# Choosing a bin and a run length for the centre of a blur

**Problem.** In a model of extreme-ultraviolet exposure, an electron makes six independent flights in random directions, with a mean length of 1 nm, then triggers a reaction. The density of reactions at the starting point is estimated by counting those inside a small sphere, the central bin, whose radius is the bin width. Runs are sold in blocks of 1000 reactions. Choose the shortest run, and its bin width, that keeps the combined error within 20%.

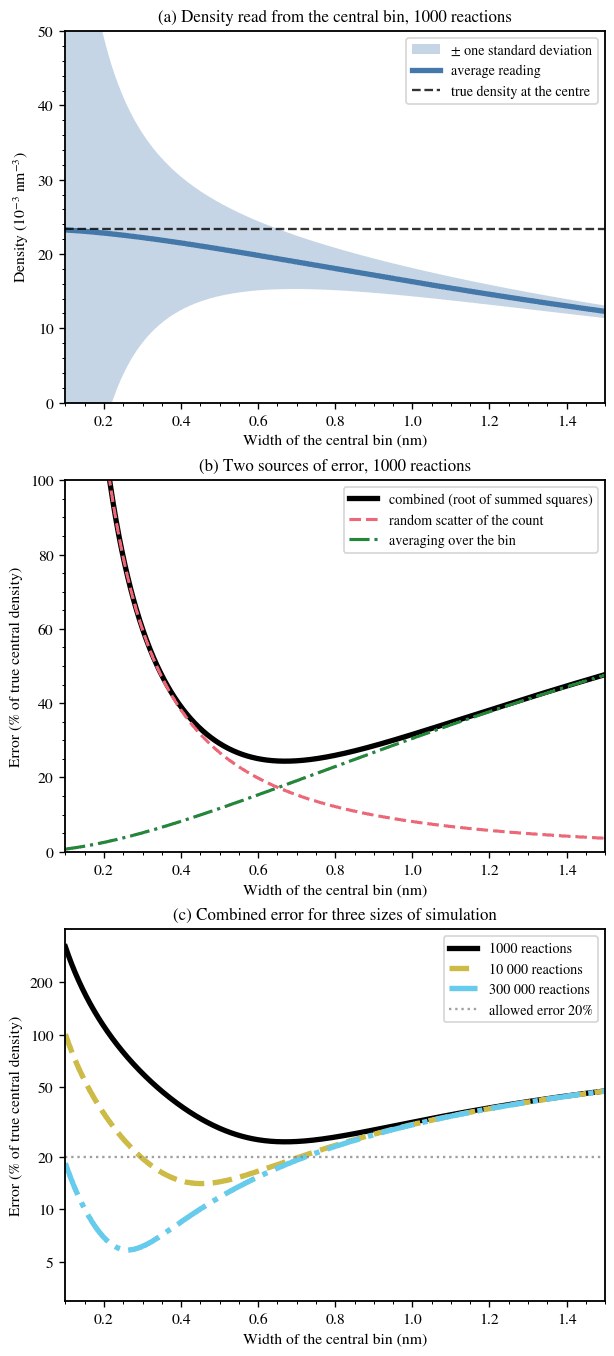

**Solution.** In panel (c) the black curve never reaches the dotted line, so one block is not enough. The yellow curve passes well below it, so ten blocks are more than needed.

The three curves merge at the right: averaging over the bin costs the same however long the run. Only the scatter shrinks, as $1/\sqrt{N}$ for $N$ reactions. Let $s$ and $b$ be the red and green readings in panel (b), in percent. The requirement $b^2+s^2(1000/N)\le 20^2$ gives

$$N\ge 1000\,\frac{s^2}{400-b^2}.$$

Start at the width where the black curve in (b) is lowest. There $s\approx16.5$ and $b\approx18$, so $N\approx3600$: four blocks.

Now move left to 0.6 nm, where $s\approx20$ and $b\approx15$:

$$N\approx1000\times\frac{400}{175}\approx2300.$$

Three blocks suffice. Going on to 0.5 nm raises the need again, to about 2800, so two blocks won't do.

**Choice: 0.6 nm and 3000 reactions.** Check: $\sqrt{15^2+20^2/3}\approx19\%$.

**Why the best width moved.** A longer run reduces scatter but not averaging error, so it pays to give some of the gain back by narrowing the bin. The minima in (c) shift accordingly. The bin that suits a short trial run is therefore too wide for the long run that follows.

**Your turn.** Find where the green curve reaches 20%. Why can no run length rescue a bin wider than that?